# Residual intensity at an imperfect phase edge

A mask edge between two equally transmitting regions prints as a dark line because the two fields cancel there. If their phase difference is $\phi=\pi+\delta$ instead of $\pi$, part of the clear-field intensity remains. This page finds that part for an etch depth made for KrF light and illuminated with ArF light. It begins with a wrong attempt that loses a half angle.

## Premises and conventions

- The mask is thin, uniform along $y$, and lit at normal incidence by coherent, monochromatic light. The field is scalar.
- Fields vary as $e^{-i\omega t}$, so phase grows along the optical path.
- The edge is at $x=0$, in image-scale coordinates. The etched side, $x<0$, has transmission 1. The unetched side, $x>0$, has transmission $e^{i\phi}$.
- The pupil is symmetric, $P(-f)=P(f)$, with $P(0)\neq 0$. In focus and without aberrations, $P=1$ for $|f|<f_c=\mathrm{NA}/\lambda$ and $P=0$ outside.
- $I_0=|P(0)|^2$ is the clear-field intensity, the image of a mask with transmission 1 everywhere.

## The mask

The wavelengths are $\lambda_K=$ 248 nm (KrF) and $\lambda_A=$ 193 nm (ArF). The plate is a model glass in the role of fused silica, with assumed indices $n_K=$ 1.51 and $n_A=$ 1.56 at these wavelengths. The surrounding gas has an assumed index of 1. The numbers below are therefore results for this model glass.

Etching to a depth $d$ replaces glass by gas and shortens the optical path by $(n-1)d$. A phase step of $\pi$ at the KrF wavelength requires

$$d=\frac{\lambda_K}{2(n_K-1)},$$

which is 243 nm. At the ArF wavelength the same step gives

$$\phi=\frac{2\pi(n_A-1)d}{\lambda_A}=\pi\,\frac{\lambda_K}{\lambda_A}\,\frac{n_A-1}{n_K-1}.$$

The result is $\phi=$ 254°, so the phase error is $\delta=\phi-\pi=$ 74.0°.

## Wrong attempt: do not use

**This section contains an error, and its result is wrong.**

At the edge, the symmetric pupil weights both sides equally:

$$\frac{E(0)}{P(0)}=\frac{1+e^{i\phi}}{2}=\frac{1-e^{i\delta}}{2}. \tag{W1}$$

Take out the mean phase:

$$1-e^{i\delta}=-2i\,e^{i\delta/2}\sin\delta. \tag{W2}$$

Squaring the modulus then gives

$$\frac{I(0)}{I_0}=\sin^2\delta. \tag{W3}$$

For the mask above, this wrong formula gives a residual of 92.4 % of the clear field.

## The symptom

Set $\delta=\pi$. Then $\phi=2\pi$ and $e^{i\phi}=1$, so both sides of the mask transmit the same field. There is no optical edge, and the image must be the clear field, $I(0)=I_0$. But (W3) gives $\sin^2\pi=0$: a completely dark line from a uniform mask.

## The faulty line

(W1) passes this test, since its right-hand side equals 1 at $\delta=\pi$. The fault is in (W2). Factoring out $e^{i\delta/2}$ leaves exponentials with half the angle:

$$1-e^{i\delta}=e^{i\delta/2}\left(e^{-i\delta/2}-e^{i\delta/2}\right)=-2i\,e^{i\delta/2}\sin\frac{\delta}{2}.$$

The attempt kept the half angle in the prefactor and dropped it in the sine. A check without factoring gives the same correction:

$$|1-e^{i\delta}|^2=(1-\cos\delta)^2+\sin^2\delta=2-2\cos\delta=4\sin^2\frac{\delta}{2}.$$

## Mended derivation

**Step 1: split the mask.** Write the transmission as a constant plus an odd function:

$$t(x)=\frac{1+e^{i\phi}}{2}+\frac{e^{i\phi}-1}{2}\,\mathrm{sgn}(x).$$

**Step 2: form the image.** The image amplitude is the convolution of $t$ with the line response

$$h(x)=\int P(f)\,e^{2\pi i f x}\,df .$$

Since $P$ is even, $h$ is even. Its integral over all $x$ is $P(0)$. The constant part of $t$ is therefore multiplied by $P(0)$, while the odd part gives

$$\int h(x-x')\,\mathrm{sgn}(x')\,dx'=2\int_0^x h(u)\,du,$$

which vanishes at $x=0$.

**Step 3: take the edge value.** What remains is $E(0)=P(0)(1+e^{i\phi})/2$. With $1+e^{i\phi}=2e^{i\phi/2}\cos(\phi/2)$,

$$\boxed{\frac{I(0)}{I_0}=\cos^2\frac{\phi}{2}=\sin^2\frac{\delta}{2}}$$

The second form follows from $\cos(\pi/2+\delta/2)=-\sin(\delta/2)$. At $\delta=\pi$ it gives 1, so the symptom is gone.

**Step 4: confirm that the edge is the minimum.** For the in-focus, aberration-free pupil, $h(x)=\sin(2\pi f_c x)/(\pi x)$. Define

$$S(x)=\frac{2}{\pi}\int_0^{2\pi f_c x}\frac{\sin u}{u}\,du .$$

The amplitude is then

$$E(x)=e^{i\phi/2}\left[\cos\frac{\phi}{2}+i\,S(x)\sin\frac{\phi}{2}\right].$$

Because $S$ is real, the two terms in the bracket add in quadrature:

$$\frac{I(x)}{I_0}=\cos^2\frac{\phi}{2}+S(x)^2\sin^2\frac{\phi}{2}.$$

The last term is never negative and vanishes at $x=0$. The residual is thus the lowest intensity in the image of the edge.

Steps 1 to 3 need an even pupil, but not a real one. A defocus phase is even in $f$ and has unit modulus, so refocusing leaves $I(0)/I_0$ unchanged. The residual at the edge is set by the mask phase.

## Size of the error

| Quantity for the model mask | Value |
|---|---|
| Phase error $\delta$ | 74.0° |
| Correct residual, $\sin^2(\delta/2)$ | 36.2 % of $I_0$ |
| Wrong residual, $\sin^2\delta$ | 92.4 % of $I_0$ |
| Wrong minus correct | 56.2 % of $I_0$ |
| Wrong divided by correct | 2.55 |

The ratio follows from $\sin\delta=2\sin(\delta/2)\cos(\delta/2)$:

$$\frac{\sin^2\delta}{\sin^2(\delta/2)}=4\cos^2\frac{\delta}{2}.$$

It tends to 4 as $\delta\to0$, falls to 1 at $\delta=2\pi/3$, and reaches 0 at $\delta=\pi$. The slip therefore overstates the residual for small phase errors and understates it between $2\pi/3$ and $\pi$.

The plot below shows the correct and the wrong residual against the phase error, with the model mask marked at $\delta/\pi=$ 0.411. The curves cross at $\delta=2\pi/3$. Beyond it the correct residual keeps rising to the full clear-field intensity at $\delta=\pi$, while the wrong one falls back to zero.

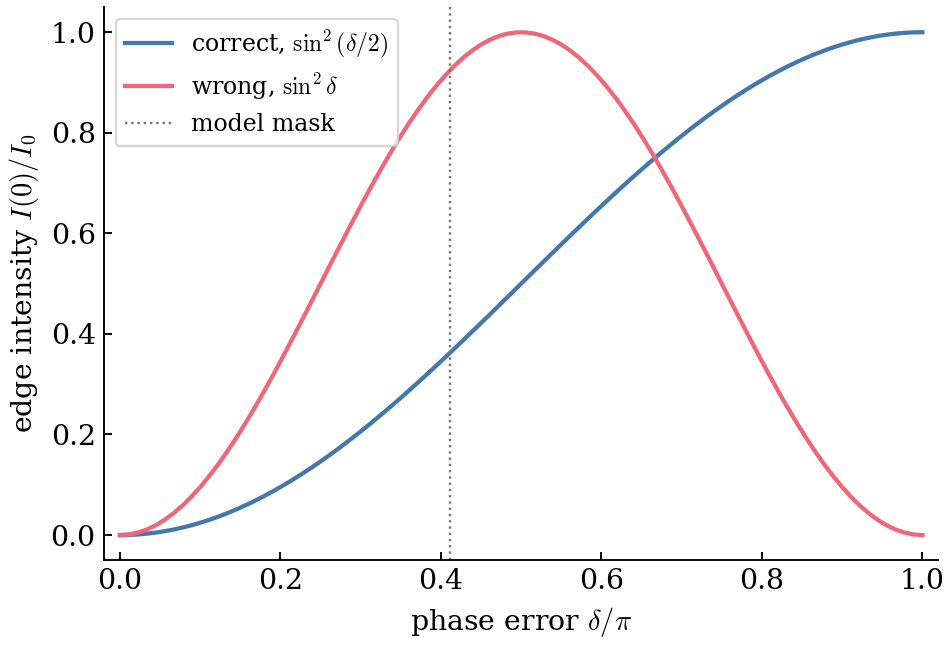

### What dispersion contributes

Setting $n_A=n_K$ removes dispersion and leaves $\phi=\pi\lambda_K/\lambda_A$. The phase error would then be 51.3° and the residual 18.7 % of $I_0$. The rise from this value to 36.2 % comes from the larger index at the ArF wavelength.

### What the slip does to an etch tolerance

The correct depth for ArF light is $d_A=\lambda_A/[2(n_A-1)]$, or 172 nm in the model glass. A depth error $\Delta d$ gives $\delta=\pi\,\Delta d/d_A$. If the residual may be at most a fraction $r$ of $I_0$, the allowed error on the branch around $\delta=0$ is

$$|\Delta d|\le\frac{2d_A}{\pi}\arcsin\sqrt r .$$

For $r=$ 0.01 this is 11.0 nm. The wrong formula lacks the factor 2 and would allow 5.49 nm, half the correct tolerance.